# Threshold voltage against access-region electron density in a p-GaN gate transistor

I want the relation between two quantities that share one barrier: the threshold voltage $V_{th}$ under the p-GaN gate, and the electron density $n$ in the access regions, where the p-GaN has been removed. The same polarisation charge enters both. If I write one band-edge balance for each region, I can eliminate that charge.

## Premises and conventions

The axis $z$ points downward into the crystal. The undoped AlGaN barrier fills $0<z<t$ and the GaN channel layer begins at $z=t$. Under the gate, p-GaN fills the region $z<0$. In the access regions, $z=0$ is the bare surface.

1. **Geometry.** Each region is treated in one dimension, away from the gate edges. Both regions have the same barrier thickness $t$, permittivity $\varepsilon$ and composition.
2. **Polarisation.** The difference in polarisation between barrier and GaN is represented by a bound sheet charge $+\sigma$ at $z=t$, with $\sigma>0$ in charge per area. The p-GaN has the same polarisation as the channel GaN, so the p-GaN/AlGaN interface carries $-\sigma$. With these sheets written explicitly, I use $D=\varepsilon\mathcal E$ for the remaining dielectric response.
3. **Other charge.** The barrier and the GaN below the channel contain no fixed or trapped charge. The field below the electron sheet is zero.
4. **Channel.** The electrons form a sheet of density $n$ at $z=t$. The GaN conduction edge there is placed at the electron Fermi level $E_F$. Threshold is the state in which this alignment holds with $n=0$.
5. **Gate.** The contact to the p-GaN is ohmic, and the neutral p-GaN has its Fermi level an energy $\delta_p$ above the valence edge. A gate voltage $V_G$, measured from the grounded source, places the gate Fermi level at $E_F-qV_G$. Carriers injected by the gate contribute no charge in the barrier or channel.
6. **Bare surface.** The AlGaN conduction edge at the surface is pinned at $q\phi_s$ above $E_F$. There is no field outside the surface.

Here $q>0$ is the elementary charge, $E_g$ is the GaN gap, and $\Delta E_c>0$ is the step up in conduction edge from GaN to AlGaN. I set $E_F=0$ and define

$$
\phi_p=\frac{E_g-\delta_p}{q}.
$$

Both $\phi_p$ and $\phi_s$ are in volts.

## Field in the barrier

I apply Gauss's law to a thin box around $z=t$. It contains the bound charge $\sigma$ and the electron charge $-qn$ per area:

$$
D(t^+)-D(t^-)=\sigma-qn .
$$

Premise 3 gives $D(t^+)=0$. The barrier has no volume charge, so $D$ is constant across it, and

$$
\mathcal E_z=-\frac{\sigma-qn}{\varepsilon},\qquad 0<z<t .
$$

The conduction edge follows the electron potential energy $-q\psi$, where $\mathcal E_z=-d\psi/dz$. Therefore

$$
\frac{dE_c}{dz}=q\mathcal E_z=-\frac{q(\sigma-qn)}{\varepsilon}.
$$

Integration from the top of the barrier to its bottom gives

$$
E_c(t^-)-E_c(0^+)=-\frac{q(\sigma-qn)t}{\varepsilon}. \tag{1}
$$

A positive $\sigma$ pulls the edge down towards the channel. Electrons screen that charge and reduce the drop.

## Gated region: threshold

First I check what the p-GaN does at threshold. With $n=0$, the barrier has $D=-\sigma$. The upper interface carries $-\sigma$, so

$$
D(0^+)-D(0^-)=-\sigma
\quad\Longrightarrow\quad
D(0^-)=-\sigma+\sigma=0 .
$$

The field at the p-GaN side of the interface vanishes. The neutral, flat-band p-GaN solution therefore satisfies the boundary condition, and no depletion voltage has to be added.

Now I follow the conduction edge from the gate to the channel at $V_G=V_{th}$.

- In the p-GaN, it lies $q\phi_p$ above the gate Fermi level, so its energy is $q\phi_p-qV_{th}$.
- Entering the AlGaN raises it by $\Delta E_c$.
- Crossing the barrier changes it by $-q\sigma t/\varepsilon$, from equation (1) with $n=0$.
- Entering the channel GaN lowers it by $\Delta E_c$.

The final energy must be zero by premise 4:

$$
q\phi_p-qV_{th}+\Delta E_c-\frac{q\sigma t}{\varepsilon}-\Delta E_c=0 .
$$

The two band offsets cancel because GaN lies on both sides of the barrier. Hence

$$
V_{th}=\phi_p-\frac{\sigma t}{\varepsilon}. \tag{2}
$$

More polarisation charge or a thicker barrier lowers the threshold.

## Access region: electron density

Here the path starts in AlGaN, at the pinned surface energy $q\phi_s$. The conduction edge crosses one heterointerface, at $z=t$, so the offset enters once:

$$
q\phi_s-\frac{q(\sigma-qn)t}{\varepsilon}-\Delta E_c=0 .
$$

I divide by $q$ and isolate the term containing $n$:

$$
\frac{qnt}{\varepsilon}
=\frac{\sigma t}{\varepsilon}-\phi_s+\frac{\Delta E_c}{q}.
$$

Multiplication by $\varepsilon/(qt)$ gives

$$
n=\frac{\sigma}{q}
-\frac{\varepsilon}{qt}\left(\phi_s-\frac{\Delta E_c}{q}\right). \tag{3}
$$

The charge balance is closed by the surface. Since there is no field outside it, Gauss's law requires its total charge per area, bound and trapped together, to be $-(\sigma-qn)$. That cancels the net charge at $z=t$.

## Eliminating the polarisation charge

Equation (2) gives the polarisation charge required by a chosen threshold:

$$
\sigma=\frac{\varepsilon}{t}(\phi_p-V_{th}). \tag{4}
$$

I insert this into equation (3):

$$
n=\frac{\varepsilon}{qt}(\phi_p-V_{th})
-\frac{\varepsilon}{qt}\left(\phi_s-\frac{\Delta E_c}{q}\right).
$$

The common factor then gives the trade-off:

$$
\boxed{\,n=\frac{\varepsilon}{qt}
\left(\phi_p-\phi_s+\frac{\Delta E_c}{q}-V_{th}\right)\,} \tag{5}
$$

There is a direct way to read the bracket. At threshold under the gate, the top edge of the barrier lies at $\phi_p+\Delta E_c/q-V_{th}$, in volts above $E_F$. At the bare surface it lies at $\phi_s$. Removing the p-GaN lowers the top edge by the difference, and the barrier capacitance per area $\varepsilon/t$ converts that difference into channel charge.

The density must be non-negative, so equation (5) applies for

$$
V_{th}\le V_{max},\qquad
V_{max}=\phi_p-\phi_s+\frac{\Delta E_c}{q}. \tag{6}
$$

At $V_{th}=V_{max}$, the access region is empty. A normally-off device with a populated access region therefore requires $0<V_{th}<V_{max}$ in this model.

## What is held fixed matters

**Changing the polarisation charge.** With $t$, $\varepsilon$, $\phi_s$ and $\Delta E_c$ fixed, differentiation of equation (5) gives

$$
\left(\frac{\partial n}{\partial V_{th}}\right)_t=-\frac{\varepsilon}{qt}. \tag{7}
$$

Each added volt of threshold costs $\varepsilon/(qt)$ electrons per area.

If a composition change supplies the change in $\sigma$, the offset and surface barrier may change too. For fixed $t$ and $\varepsilon$, the full variation is

$$
\delta n=\frac{\varepsilon}{qt}
\left(-\delta V_{th}+\frac{\delta(\Delta E_c)}{q}-\delta\phi_s\right).
$$

Equation (7) is the case in which the last two variations vanish.

**Changing the thickness.** Now I keep $\sigma$, $\varepsilon$, $\phi_s$ and $\Delta E_c$ fixed, and change $t$ in both regions together. Let

$$
b=\phi_s-\frac{\Delta E_c}{q},
$$

and take $b>0$. Equations (2) and (3) give

$$
\frac{dV_{th}}{dt}=-\frac{\sigma}{\varepsilon},\qquad
\frac{dn}{dt}=\frac{\varepsilon b}{qt^2}.
$$

Their ratio is

$$
\left(\frac{\partial n}{\partial V_{th}}\right)_\sigma
=-\frac{\varepsilon^2b}{q\sigma t^2}
=-\frac{\varepsilon}{qt}\,\frac{b}{\phi_p-V_{th}}, \tag{8}
$$

where the last step uses equation (4). Equation (5) can be written as $n=(\varepsilon/qt)(\phi_p-V_{th}-b)$. Thus $n>0$ means $b<\phi_p-V_{th}$, and the last fraction in equation (8) is below one. From the same populated design point, a small threshold increase costs fewer access electrons when I thin the barrier than when I reduce $\sigma$ at fixed thickness.

## Moving the electron sheet below the interface

Premise 4 puts the electrons exactly at $z=t$. To see what this contributes, I move the sheet to $z=t+d$ in the GaN and place the conduction edge at $E_F$ there. The GaN permittivity is $\varepsilon_G$.

The field below the sheet is still zero. Gauss's law across the sheet gives $D=qn$ in the GaN between the interface and the sheet. The conduction edge therefore rises by $q^2nd/\varepsilon_G$ over that distance. At the interface, the jump $\sigma$ leaves $D=qn-\sigma$ in the barrier, as before. The access-region balance, divided by $q$, becomes

$$
\phi_s-\frac{(\sigma-qn)t}{\varepsilon}
-\frac{\Delta E_c}{q}+\frac{qnd}{\varepsilon_G}=0 .
$$

At threshold, $n=0$ and the added GaN segment is flat, so equation (2) is unchanged. Substitution of equation (4) gives

$$
n_d=\frac{\phi_p-\phi_s+\Delta E_c/q-V_{th}}
{q\left(t/\varepsilon+d/\varepsilon_G\right)}. \tag{9}
$$

The displacement adds a capacitance in series. It reduces both the density and the cost per volt at fixed thickness, while $V_{max}$ stays the same. Setting $d=0$ recovers equation (5).

## Numerical illustration

I take a model Al$_x$Ga$_{1-x}$N barrier with $x=$ 0.2, thickness 15 nm and a threshold target of 1 V. The remaining inputs are assumed model parameters:

| Assumed parameter | Value |
|---|---:|
| GaN gap $E_g$ | 3.4 eV |
| Fermi level above the p-GaN valence edge, $\delta_p$ | 0.15 eV |
| Conduction-band offset $\Delta E_c$ | 0.3 eV |
| Bare-surface barrier $\phi_s$ | 1.3 V |
| Relative permittivity of barrier and GaN | 9 |
| Sheet displacement $d$, for equation (9) | 2 nm |

The gate term is $\phi_p=$ 3.25 V. The bracket in equation (5) is then 1.25 V, and the barrier converts each volt into 3.32 × 10¹² electrons per cm². With the sheet at the interface,

$n=$ 4.14 × 10¹² cm⁻².

I have not assigned $\sigma$ from the composition. The target determines it through equation (4): the barrier must supply $\sigma/q=$ 7.46 × 10¹² cm⁻². A barrier with the same other parameters but a different $\sigma$ would miss the target.

The access region empties at $V_{max}=$ 2.25 V. Near the target, raising the threshold by reducing $\sigma$ costs 3.32 × 10¹² cm⁻² per volt. Raising it by thinning the barrier has the smaller local cost of 1.47 × 10¹² cm⁻² per volt.

The comparison of equations (7) and (8) extends to finite changes of threshold when $n$ is plotted against $V_{th}$ along both routes, one with $t$ fixed at 15 nm and the other with $\sigma/q$ fixed at 7.46 × 10¹² cm⁻², with the other table parameters unchanged and the electron sheet at the interface. The curves cross at the target of 1 V, where the thinning curve is the less steep. Above the target, thinning the barrier leaves more access electrons than reducing $\sigma$, but its advantage shrinks again as both densities fall towards zero near $V_{max}$.

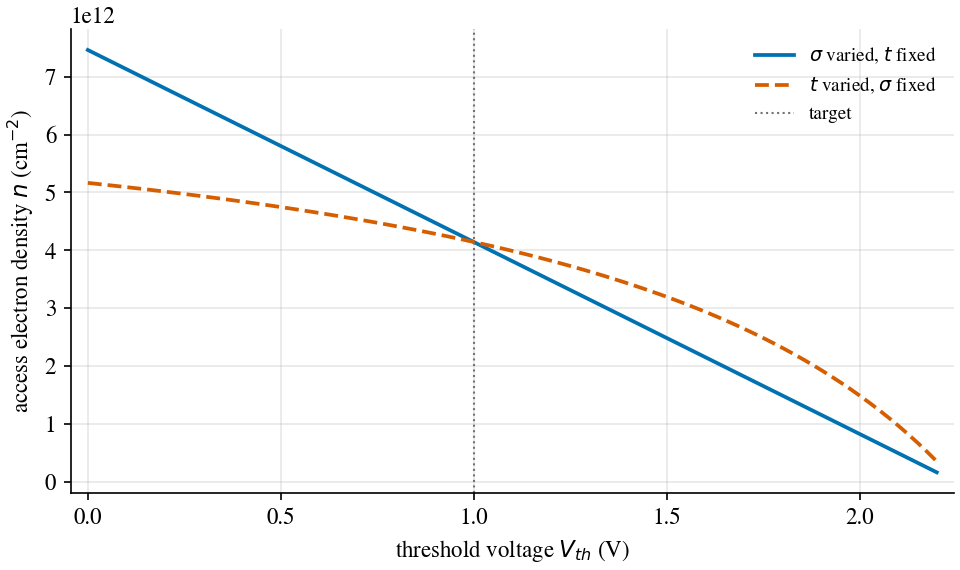

With the assumed sheet displacement, equation (9) gives $n_d=$ 3.66 × 10¹² cm⁻² at the same threshold. These densities belong to the model barrier defined by the table.